# Critical ionic strength for loss of the deposition barrier

## Statement

A sphere of radius $R$ is separated from a flat wall by a gap $h$ filled with a salt solution. Under the premises listed below, its energy relative to infinite separation is

$$V(h)=4\pi\varepsilon R\,\psi_1\psi_2\,e^{-\kappa h}-\frac{AR}{6h}. \tag{1}$$

Here $\varepsilon$ is the permittivity of the solution, $1/\kappa$ the Debye length, $\psi_1$ and $\psi_2$ the effective potentials of sphere and wall, and $A$ the Hamaker constant of the two solids across the solution.

The **deposition barrier** $V_m$ is the energy at the local maximum of $V$, measured from the energy of a distant particle. For potentials of like sign it falls to zero when $\kappa$ reaches the value

$$\kappa_c=\frac{24\pi\varepsilon\,\psi_1\psi_2}{e\,A}, \tag{2}$$

and the maximum then lies at $\kappa_c h=1$. The corresponding **critical ionic strength** is

$$I_c=\frac{288\pi^2\varepsilon^3k_BT}{e^2N_Aq^2}\left(\frac{\psi_1\psi_2}{A}\right)^2 . \tag{3}$$

It is independent of the radius and proportional to $(\psi_1\psi_2/A)^2$. At $I_c$ a secondary minimum remains outside the maximum. The two merge at the higher ionic strength $I_f=(16/e^2)\,I_c$, above which the force is attractive at every gap.

**Conventions.** Units are SI. The letter $e$ is the base of natural logarithms, $q$ the elementary charge, $k_B$ the Boltzmann constant, $N_A$ the Avogadro constant and $T$ the temperature. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$. The ionic strength is $I=\frac12\sum_j Z_j^2c_j$ for ions of charge number $Z_j$ and concentration $c_j$. It enters the formulas in mol/m³, which is the same as mmol/L, and for a 1:1 salt it equals the salt concentration. Potentials are measured from the bulk solution. Positive pressures and forces are repulsive.

**Premises.**

1. The solution is a uniform dielectric containing a fully dissociated 1:1 salt. The ions are ideal point charges that obey the Poisson–Boltzmann equation.
2. The potential between two flat surfaces is represented by the sum of the exponential tails of the two isolated surfaces, and the pressure is evaluated to second order in this potential. The pressure law so obtained is adopted at every gap (linear superposition approximation).
3. The van der Waals attraction is a pairwise sum of nonretarded inverse-sixth-power terms, with $A>0$. No other force acts.
4. Both bodies are smooth, rigid and uniformly charged, with $h\ll R$ and $\kappa R\gg1$.
5. The diffuse-layer potentials $\phi_1$ and $\phi_2$ of the isolated surfaces, and also $A$ and $\varepsilon$, keep their values when the salt concentration changes.

Problems 1 to 4 establish Eq. (1), and Problem 5 proves Eqs. (2) and (3). Problems 6 to 8 give the barrier and the deposition rate on either side of $I_c$. Problem 9 applies the results to a model of polystyrene particles and silicon dioxide in ammonium chloride solution.

## Problem 1. The tail of a single double layer

A flat surface at $z=0$ has the diffuse-layer potential $\phi_i$ and faces solution at $z>0$. Show that far from it the potential is $\psi_i e^{-\kappa z}$, where

$$\kappa^2=\frac{2N_Aq^2I}{\varepsilon k_BT} \tag{4}$$

and

$$\psi_i=\frac{4k_BT}{q}\tanh\frac{q\phi_i}{4k_BT}. \tag{5}$$

**Solution.** Let $n=N_AI$ be the bulk number density of each kind of ion, and let $y=q\phi/k_BT$ be the reduced value of the local potential $\phi(z)$. Cations have the density $ne^{-y}$ and anions the density $ne^{y}$, so the charge density is $-2qn\sinh y$. With primes for derivatives in $z$, Poisson's equation reads

$$\varepsilon\phi''=2qn\sinh y,\qquad\text{or}\qquad y''=\kappa^2\sinh y,$$

with $\kappa$ given by Eq. (4). Multiply by $y'$ and integrate, using the fact that $y$ and $y'$ vanish in the bulk:

$$\tfrac12y'^2=\kappa^2(\cosh y-1)=2\kappa^2\sinh^2\frac y2 .$$

The decaying branch is $y'=-2\kappa\sinh(y/2)$. The derivative of $\ln|\tanh(y/4)|$ with respect to $y$ is $1/[2\sinh(y/2)]$, so this logarithm falls with the constant slope $-\kappa$ along $z$. Hence

$$\tanh\frac y4=\tanh\left(\frac{q\phi_i}{4k_BT}\right)e^{-\kappa z}.$$

At large $z$ the left side tends to $y/4$, which gives $\phi=\psi_ie^{-\kappa z}$ with the amplitude of Eq. (5).

The effective potential $\psi_i$ has the sign of $\phi_i$ and reduces to $\phi_i$ for $q|\phi_i|\ll4k_BT$. Equation (5) does not contain $\kappa$. By premise 5, therefore, added salt shortens the tail and leaves its amplitude unchanged.

## Problem 2. Repulsion between two flat surfaces

Two parallel surfaces lie at $z=0$ and $z=h$. Show that their double-layer energy per unit area is

$$U_R(h)=2\varepsilon\kappa\,\psi_1\psi_2\,e^{-\kappa h}. \tag{6}$$

**Solution.** The pressure $P$ that pushes the surfaces apart is the osmotic pressure of the ions in excess of its bulk value, less the Maxwell tension of the electric field:

$$P=2nk_BT(\cosh y-1)-\frac\varepsilon2\phi'^2 .$$

Its derivative is $P'=\phi'\,(2qn\sinh y-\varepsilon\phi'')$, which vanishes by Poisson's equation. The pressure can thus be evaluated on any plane in the gap. To second order in the potential, $\cosh y-1=y^2/2$, and Eq. (4) gives

$$P=\frac\varepsilon2\left(\kappa^2\phi^2-\phi'^2\right). \tag{7}$$

By premise 2 the potential is $\phi=u_1+u_2$, with the tails $u_1=\psi_1e^{-\kappa z}$ and $u_2=\psi_2e^{-\kappa(h-z)}$. Its slope is $\phi'=-\kappa(u_1-u_2)$. In Eq. (7) the squares of the separate tails cancel and the cross terms add:

$$P=\frac{\varepsilon\kappa^2}{2}\left[(u_1+u_2)^2-(u_1-u_2)^2\right]=2\varepsilon\kappa^2\psi_1\psi_2\,e^{-\kappa h}.$$

The energy per unit area is the work needed to bring the surfaces together from infinite separation, $U_R(h)=\int_h^\infty P(s)\,ds$. The integral supplies a factor $1/\kappa$ and gives Eq. (6). The interaction is repulsive when the two potentials have like signs.

## Problem 3. Attraction between two flat surfaces

Define the Hamaker constant by writing the energy of two volume elements $d\tau_1$ and $d\tau_2$, one in each solid and a distance $r$ apart, as $-A\,d\tau_1d\tau_2/(\pi^2r^6)$. Show that two half-spaces have the energy per unit area

$$U_A(h)=-\frac{A}{12\pi h^2}. \tag{8}$$

**Solution.** Take one element at a distance $s$ from the surface of the other solid. Divide that solid into sheets at distances $z\ge s$ from the element, and each sheet into rings of radius $\rho$. The sum of $r^{-6}$ over one sheet is

$$\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+z^2)^3}=\frac{\pi}{2z^4}.$$

Integration over $z$ from $s$ to infinity gives $\pi/(6s^3)$. The element therefore has the energy $-A/(6\pi s^3)$ per unit volume. A column of unit cross-section in the first solid contains elements at every distance $s\ge h$, so

$$U_A(h)=-\frac{A}{6\pi}\int_h^\infty\frac{ds}{s^3}=-\frac{A}{12\pi h^2}.$$

## Problem 4. From flat surfaces to sphere and wall

Show that a flat-surface energy $U$ per unit area gives the sphere–wall energy

$$V(h)=2\pi R\int_h^\infty U(s)\,ds, \tag{9}$$

and deduce Eq. (1).

**Solution.** At a distance $\rho\ll R$ from the line of closest approach, the local gap is $s=h+\rho^2/(2R)$. In Derjaguin's construction each ring of area $2\pi\rho\,d\rho$ interacts with the wall as a piece of flat surface at its local gap. Since $\rho\,d\rho=R\,ds$, the ring contributes $2\pi R\,U(s)\,ds$.

The repulsion decays over a change of gap $1/\kappa$, and the attraction over a change of gap of order $h$. Both lengths are small compared with $R$ by premise 4. To leading order in these ratios the upper limit of the sum over rings is infinite, which gives Eq. (9).

Inserting Eqs. (6) and (8) yields

$$V_R=2\pi R\cdot\frac{2\varepsilon\kappa\psi_1\psi_2}{\kappa}\,e^{-\kappa h}=4\pi\varepsilon R\,\psi_1\psi_2\,e^{-\kappa h},$$

$$V_A=-2\pi R\cdot\frac{A}{12\pi h}=-\frac{AR}{6h}.$$

Their sum is Eq. (1). If $\psi_1\psi_2\le0$, then $dV/dh$ is positive at every gap and there is no barrier at any ionic strength. The remaining problems take $\psi_1\psi_2>0$.

## Problem 5. The critical ionic strength

Show that $V$ is positive over some range of gaps for $\kappa<\kappa_c$, that its maximum is zero and lies at $\kappa h=1$ for $\kappa=\kappa_c$, and that $V$ is negative at every gap for $\kappa>\kappa_c$. Deduce Eq. (3).

**Solution.** Introduce a reduced gap, an energy scale and a reduced strength of attraction:

$$x=\kappa h,\qquad B=4\pi\varepsilon R\,\psi_1\psi_2,\qquad \lambda=\frac{A\kappa}{24\pi\varepsilon\,\psi_1\psi_2}.$$

Equation (1) becomes

$$V=B\left(e^{-x}-\frac\lambda x\right)=\frac Bx\left(xe^{-x}-\lambda\right). \tag{10}$$

Because $B/x$ is positive, $V$ has the sign of $xe^{-x}-\lambda$. The function $xe^{-x}$ has the derivative $(1-x)e^{-x}$. It rises from zero to its greatest value $1/e$ at $x=1$ and then falls back towards zero. Three cases follow.

- For $\lambda<1/e$, the energy is positive in an interval around $x=1$, and the barrier is positive.
- For $\lambda=1/e$, the energy is zero at $x=1$ and negative elsewhere. This point is the maximum, and $V_m=0$.
- For $\lambda>1/e$, the energy is negative at every gap.

Setting $\lambda=1/e$ in the definition of $\lambda$ gives Eq. (2), and $x=1$ gives the critical gap $h_c=1/\kappa_c$. Equation (4), solved for the ionic strength, then yields

$$I_c=\frac{\varepsilon k_BT}{2N_Aq^2}\,\kappa_c^2=\frac{\varepsilon k_BT}{2N_Aq^2}\left(\frac{24\pi\varepsilon\,\psi_1\psi_2}{eA}\right)^2,$$

which is Eq. (3).

The radius has dropped out because both terms of Eq. (1) are proportional to it. At fixed $\varepsilon$ and $T$, doubling $A$ divides $I_c$ by 4, and doubling both effective potentials multiplies it by 16. By premise 5, $\lambda$ is proportional to $\kappa$ and hence to $\sqrt I$, so that

$$\lambda=\frac1e\,\frac{\kappa}{\kappa_c}=\frac1e\sqrt{\frac{I}{I_c}}. \tag{11}$$

## Problem 6. Position and height of the barrier

Show that for $\lambda<4/e^2$ the energy has one maximum, at $x_m<2$, and one secondary minimum, at $x_s>2$. Show that both positions solve

$$x^2e^{-x}=\lambda, \tag{12}$$

and that the energy at either of them is

$$V=B\,(1-x)\,e^{-x}. \tag{13}$$

Find how the barrier approaches zero as $I$ approaches $I_c$.

**Solution.** Differentiating Eq. (10) gives

$$\frac{dV}{dx}=\frac{B}{x^2}\left(\lambda-x^2e^{-x}\right).$$

The function $x^2e^{-x}$ has the derivative $x(2-x)e^{-x}$. It rises from zero to its greatest value $4/e^2$ at $x=2$ and then falls towards zero. For $\lambda<4/e^2$, Eq. (12) therefore has one root on each side of $x=2$.

The slope of $V$ is positive below the smaller root, negative between the roots and positive beyond the larger root. The smaller root $x_m$ is thus a maximum and the larger root $x_s$ a minimum. At either root $\lambda/x=xe^{-x}$, and substitution in Eq. (10) gives Eq. (13).

Combining Eqs. (11) to (13) gives the barrier as a function of ionic strength, with $x_m$ as parameter:

$$\frac{V_m}{B}=(1-x_m)\,e^{-x_m},\qquad \frac{I}{I_c}=x_m^4\,e^{2(1-x_m)}. \tag{14}$$

When $\lambda$ changes, the shift of $x_m$ has no first-order effect on $V_m$, because $dV/dx$ vanishes there. Hence $dV_m/d\lambda=-B/x_m$. Equation (11) gives $d\lambda/d\ln I=\lambda/2$, so

$$\frac{dV_m}{d\ln I}=-\frac{B\lambda}{2x_m}<0 .$$

The barrier decreases steadily as salt is added. At the critical point $x_m=1$ and $\lambda=1/e$, and Eq. (2) gives $B/e=AR\kappa_c/6$. To first order in $\ln(I_c/I)$, therefore,

$$V_m\simeq\frac{AR\kappa_c}{12}\,\ln\frac{I_c}{I}. \tag{15}$$

Spheres of all radii that satisfy premise 4 lose the barrier at the same ionic strength. At a given $I<I_c$, the height of the barrier is proportional to $R$.

## Problem 7. What remains at and above the critical point

A particle in the secondary minimum, of energy $V_s$, must climb the step $\Delta V=V_m-V_s$ to reach the wall. Find this step at $I=I_c$, and show that it vanishes at

$$I_f=\frac{16}{e^2}\,I_c . \tag{16}$$

**Solution.** At $I_c$, Eq. (12) reads $x^2e^{-x}=1/e$. Its smaller root is 1, and its larger root, found numerically, is $x_s$ = 3.513. Since $V_m=0$, Eq. (13) gives

$$\Delta V=-V_s=B\,(x_s-1)\,e^{-x_s},$$

so that $\Delta V/B$ = 0.0749. Between the maximum and the secondary minimum the force $-dV/dh$ is still repulsive, although the energy nowhere exceeds that of a distant particle.

The argument used for $dV_m/d\lambda$ applies to $V_s$ as well. Subtracting the two derivatives gives

$$\frac{d\,\Delta V}{d\lambda}=-B\left(\frac1{x_m}-\frac1{x_s}\right)<0 .$$

The step shrinks as salt is added. It reaches zero when the two roots of Eq. (12) merge at $x=2$, that is, at $\lambda=4/e^2$. By Eq. (11) this happens at $\kappa=(4/e)\,\kappa_c$, and squaring gives Eq. (16). The ratio $I_f/I_c$ is 2.17, whatever the values of $R$, $A$ and the potentials. For $I>I_f$ the slope $dV/dx$ is positive throughout, and the sphere is pulled towards the wall from every gap.

## Problem 8. The barrier and the steady deposition rate

Independent particles of number density $C(h)$ diffuse with a constant coefficient $D$ across a layer $0<h<\delta$, where $\delta\ll R$. At the outer edge they are in equilibrium with a suspension of density $C_b$, so that $Ce^{V/k_BT}=C_b$ there. The wall is a perfect sink, in the sense that $Ce^{V/k_BT}\to0$ as $h\to0$. Show that the steady flux $J$ towards the wall defines the deposition velocity

$$v_d=\frac{J}{C_b}=\frac D\ell,\qquad \ell=\int_0^\delta e^{V(h)/k_BT}\,dh, \tag{17}$$

and examine it above and below $I_c$.

**Solution.** By the Einstein relation the mobility is $D/k_BT$. Diffusion and drift together carry towards the wall the flux

$$J=D\left(\frac{dC}{dh}+\frac{C}{k_BT}\frac{dV}{dh}\right)=D\,e^{-V/k_BT}\,\frac{d}{dh}\left(Ce^{V/k_BT}\right).$$

In the steady state $J$ is independent of $h$. Multiply by $e^{V/k_BT}$ and integrate across the layer. The boundary conditions give $J\ell=DC_b$, which is Eq. (17).

Without any interaction, $\ell=\delta$ and $v_d=D/\delta$. For $I\ge I_c$, Problem 5 shows that $V\le0$ at every gap, so $\ell\le\delta$ and $v_d\ge D/\delta$. From $I_c$ upwards the surface forces therefore do not reduce the steady flux below that of free diffusion, even while the step $\Delta V$ persists.

For $I<I_c$, suppose that $V_m\gg k_BT$ and that the peak of the integrand lies inside the layer and dominates the integral. Equations (10) and (12) give the curvature at the maximum:

$$\frac{d^2V}{dh^2}=B\kappa^2\left(e^{-x_m}-\frac{2\lambda}{x_m^3}\right)=-B\kappa^2e^{-x_m}\,\frac{2-x_m}{x_m}.$$

Expanding $V$ to second order about the maximum turns Eq. (17) into a Gaussian integral, with the result

$$v_d\simeq D\kappa\,\sqrt{\frac{B\,e^{-x_m}(2-x_m)}{2\pi k_BT\,x_m}}\;e^{-V_m/k_BT}. \tag{18}$$

The exponent contains $V_m$, the height measured from a distant particle. It is this height that vanishes at $I_c$.

## Problem 9. Polystyrene and silicon dioxide in ammonium chloride solution

A polystyrene sphere of radius 200 nm approaches a flat silicon dioxide surface in aqueous ammonium chloride at 298 K. Represent the system by a model that obeys premises 1 to 5 and whose ions are $\mathrm{NH_4^+}$ and $\mathrm{Cl^-}$, so that $I$ equals the salt concentration. The following parameters are assumed, and all results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the solution, $\varepsilon_r$ | 80 |
| Diffuse-layer potential of the sphere, $\phi_1$ | −20 mV |
| Diffuse-layer potential of the oxide, $\phi_2$ | −25 mV |
| Hamaker constant, $A$ | 10⁻²⁰ J |
| Diffusion coefficient, $D$ | 10⁻¹² m²/s |
| Thickness of the layer, $\delta$ | 20 nm |

(a) Find $\kappa_c$, $I_c$ and $I_f$.

(b) Follow the maximum and the secondary minimum from 10 to 150 mmol/L.

(c) Compare the deposition velocities at 30 and 60 mmol/L.

(d) Find the highest salt concentration that leaves a barrier of 10 $k_BT$, for this sphere and for one of radius 50 nm.

(e) Find $I_c$ if both diffuse-layer potentials are halved.

**Solution.**

**(a)** The potential scale in Eq. (5) is $4k_BT/q$ = 102.7 mV. The effective potentials are $\psi_1$ = −19.8 mV and $\psi_2$ = −24.5 mV. Their product is positive, so a barrier exists below a critical concentration. Equation (2) gives $\kappa_c$ = 0.951 nm⁻¹, and the maximum reaches zero at the gap $h_c$ = 1.05 nm. The product $\kappa_cR=R/h_c$ is 190, which meets both conditions of premise 4.

Equation (3) gives the critical concentration of ammonium chloride, $I_c$ = **85.3 mmol/L**. By Eq. (16), the last range of repulsive force disappears at $I_f$ = 185 mmol/L.

**(b)** The energy scale is $B$ = 210 $k_BT$. For each concentration, Eq. (4) gives $\kappa$, Eq. (11) gives $\lambda$, and Eq. (12) gives the gaps $h_m=x_m/\kappa$ and $h_s=x_s/\kappa$. The energies follow from Eq. (13).

| $I$ (mmol/L) | $1/\kappa$ (nm) | $h_m$ (nm) | $V_m/k_BT$ | $h_s$ (nm) | $V_s/k_BT$ |
|---|---|---|---|---|---|
| 10 | 3.07 | 1.36 | 75.0 | 16.8 | -3.9 |
| 30 | 1.77 | 1.14 | 39.1 | 8.07 | -7.8 |
| 60 | 1.25 | 1.06 | 13.5 | 4.88 | -12.3 |
| 85.3 | 1.05 | 1.05 | 0 | 3.69 | -15.7 |
| 150 | 0.793 | 1.13 | -21.3 | 2.15 | -23.8 |

Every gap and Debye length in the table is less than a tenth of the radius. Near the critical point the coefficient in Eq. (15) is $AR\kappa_c/12$ = 38.5 $k_BT$. At $I_c$ itself the step out of the secondary minimum is 15.7 $k_BT$. The last row lies between $I_c$ and $I_f$: its maximum is below zero, and the step has shrunk to 2.4 $k_BT$.

The maximum of the energy sinks as salt is added, and at $I_c$ = 85.3 mmol/L it just touches zero, at the gap $h_c$ = 1.05 nm. The curves show Eq. (1) against the gap, on a logarithmic axis, for five salt concentrations, with $R$ = 200 nm and the assumed potentials and Hamaker constant held fixed. The secondary minimum deepens and moves towards the wall until, at $I_f$ = 185 mmol/L, it merges with the maximum into a flat shoulder.

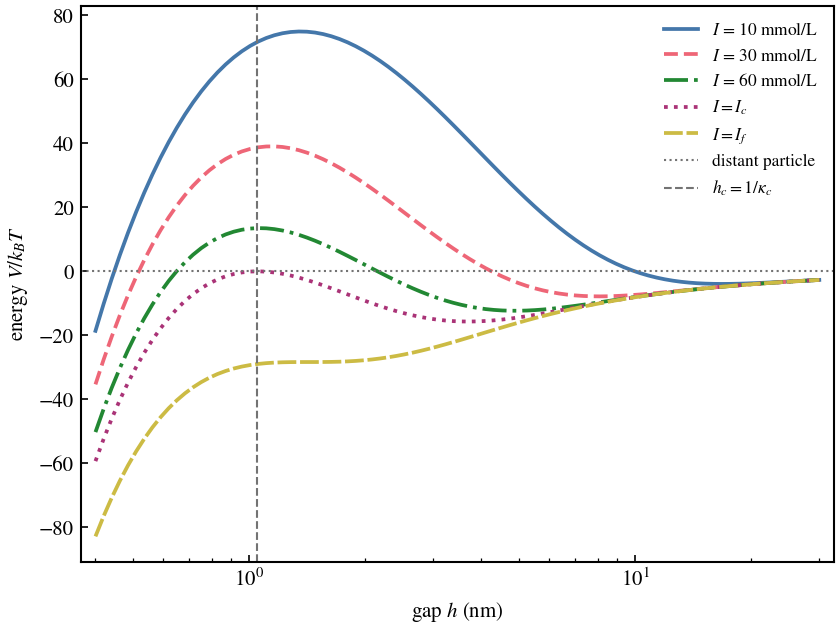

**(c)** Numerical integration of Eq. (17) gives $v_d$ = 3.6 × 10⁻²⁰ m/s at 30 mmol/L and 4.6 × 10⁻⁹ m/s at 60 mmol/L. The Gaussian form, Eq. (18), gives 3.7 × 10⁻²⁰ m/s and 4.7 × 10⁻⁹ m/s. Both concentrations lie below $I_c$, and between them the deposition velocity rises by a factor of 1.3 × 10¹¹. From $I_c$ upwards it is at least $D/\delta$ = 5.0 × 10⁻⁵ m/s.

**(d)** Solve the first of Eqs. (14) for $x_m$ at the required height, and insert the root in the second. For the radius 200 nm the root is $x_m$ = 0.884, and the concentration is 65.8 mmol/L. For the radius 50 nm the energy scale is $B$ = 52.4 $k_BT$, the root is $x_m$ = 0.639, and the concentration is 29.2 mmol/L. The two spheres share the same $I_c$, but the smaller one needs the more dilute solution to keep the same barrier.

**(e)** Equation (5) now gives $\psi_1$ = −9.97 mV and $\psi_2$ = −12.4 mV. The product $\psi_1\psi_2$ falls by a factor of 3.91. By Eq. (3) the critical ionic strength falls by the square of this factor, 15.3, from 85.3 mmol/L to 5.59 mmol/L of ammonium chloride.